# Three bands with the staggered field switched off

The figure shows the upper electron band of a model antiferromagnet: a simple cubic lattice with one electron per site, treated in mean field. Electrons hop between nearest neighbours with amplitude $t$ and repel each other when they share a site. Curves A, B and C differ only in the strength of that repulsion. The path runs along the cube diagonal, from the zone centre to the corner of the non-magnetic zone.

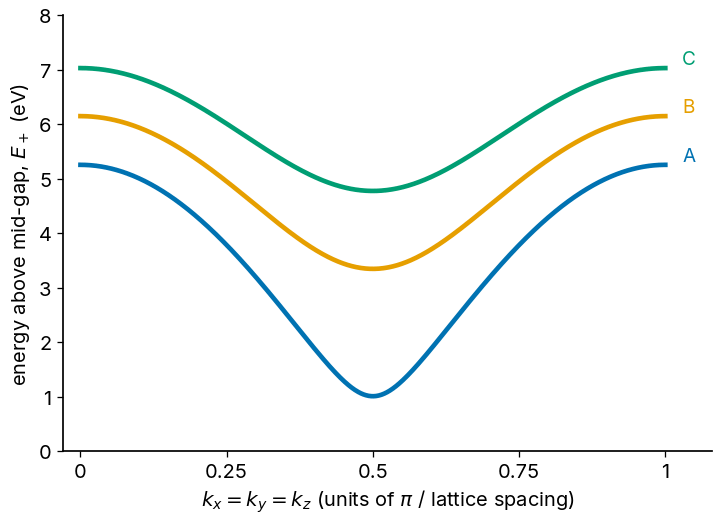

**The hidden hopping**

In the ordered state, each electron feels an internal field that alternates in sign from site to site. Call its strength, as an energy, $\Delta$. It mixes two waves whose energies without the field are $+\varepsilon$ and $-\varepsilon$, and the upper band becomes

$$E_+=\sqrt{\varepsilon^2+\Delta^2},\qquad |\varepsilon| = 6t\,|\cos \pi q|,$$

where $q$ is the number on the horizontal axis. At $q=0.5$ the hopping term vanishes, so the bottom of each curve is $\Delta$ itself. At the ends, the hopping term is largest. The difference of the squared energies therefore isolates the hopping:

$$(6t)^2=E_{\rm top}^2-E_{\rm bottom}^2 .$$

For A, I read about 5.25 eV at the top and 1.0 eV at the bottom. This gives $27.6-1.0=26.6\ \text{eV}^2$, so $6t\approx5.16$ eV and $t\approx0.86$ eV.

Now try C. From bottom to top it climbs only about half as far as A, which might suggest slower hopping. Read its two energies and subtract their squares: the result lies within about 1 eV² of the value for A. The hopping is the same. C is flatter because a large $\Delta$ is added in quadrature, which lifts the bottom much more than the top.

**Prediction: set $\Delta$ to zero**

Suppose the alternating field is removed from all three cases, while the hopping and the number of electrons stay as they are. Since $\Delta$ was the only thing that separated the curves, I predict the following:

- **One curve remains.** A, B and C fall exactly on top of each other.
- **Its ends lie at $6t$, about 5.2 eV.** A's ends hardly move, while C's must drop by nearly 2 eV.
- **Its minimum touches zero.** The rounded valley becomes a sharp V at $q=0.5$.
- **At $q=0.25$ it passes through about 3.6 eV**, since $5.16\times\cos(\pi/4)=3.65$. Curve A is already close to this point.

The V can be seen coming in the order of the valleys. Close to the minimum, with $\delta=q-0.5$,

$$E_+\approx\Delta+\frac{(6\pi t)^2}{2\Delta}\,\delta^2 .$$

With $t$ shared, the curvature grows as $1/\Delta$: the lower a valley lies, the tighter its bend. Follow the minima from C through B to A and the rounding shrinks towards a point. Halving $\Delta$ in A would halve the height of its minimum and double the curvature there, yet lower its ends by less than 0.1 eV.

**What the V would mean**

The sharp point would not be a kink in the motion of any electron. Without the field, the original band is a smooth cosine that rises through zero at $q=0.5$. The alternating order doubles the repeating unit of the crystal, which adds a second copy of that cosine, shifted along the diagonal. The predicted V is the upper outline of the two copies where they cross: the left arm belongs to the shifted copy, the right arm to the original. The lower band would meet it from below at the same point, so the gap would be closed and the model would be a metal.

This prediction is for a field removed by hand within mean-field theory, where the gap exists only because of the order. Heating a real crystal until its magnetic order disappears is a different experiment. With repulsion as strong as in C, twelve times the hopping, local moments can survive without long-range order, and a gap can survive with them. Finding no V there would say nothing against the value of $t$ read from the curves.

Timing: a run of the calculation behind this took 0.08 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
